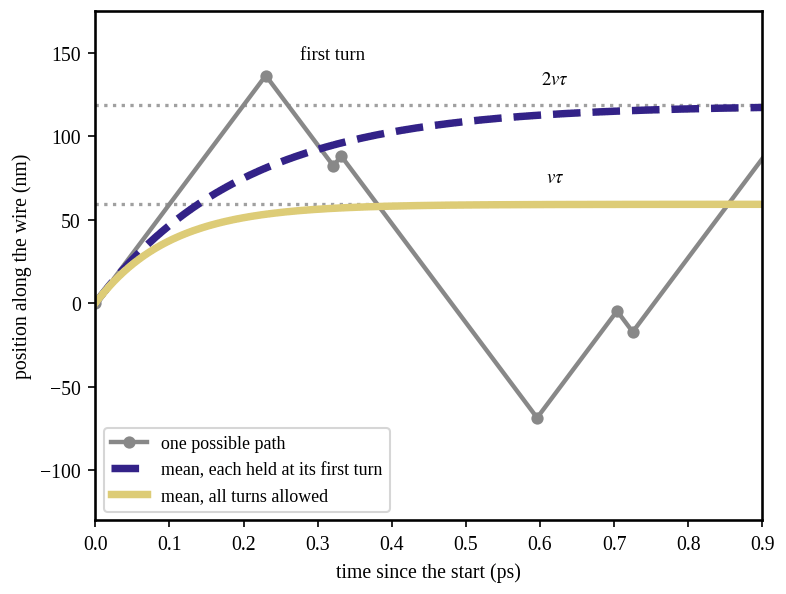

**Problem.** An electron starts at position 0 in a model wire that extends endlessly both ways, moving right at speed $v$. No field acts, and interference is neglected. Collisions reverse it at random, at a constant rate, without changing its speed. Find its mean time between turns and the time $\tau$ in which the mean velocity of many such electrons decays by a factor $e$.

**Solution.** Follow the grey path to its first corner, at about 135 nm and 0.23 ps. The slope gives $v\approx135/0.23\approx590$ nm/ps.

This electron's first leg is longer than average. The mean first leg $\ell$ is the level approached by the dashed curve, just under 120 nm. The mean time between turns is therefore $\ell/v\approx120/590\approx0.20$ ps.

Now release the electron from its first corner. Let $X$ be the final mean displacement of electrons that start rightward. After the turn the problem begins again, mirrored, so the remaining journey contributes $-X$ on average:

$$X=\ell-X\quad\Rightarrow\quad X=\ell/2.$$

Check this against the plateau of the yellow curve.

The mean velocity $v\,e^{-t/\tau}$ adds up to a displacement $v\tau$, which must equal $X$. Hence $\tau=\ell/(2v)\approx0.10$ ps: the mean velocity fades with a time constant half as long as the average wait for a turn.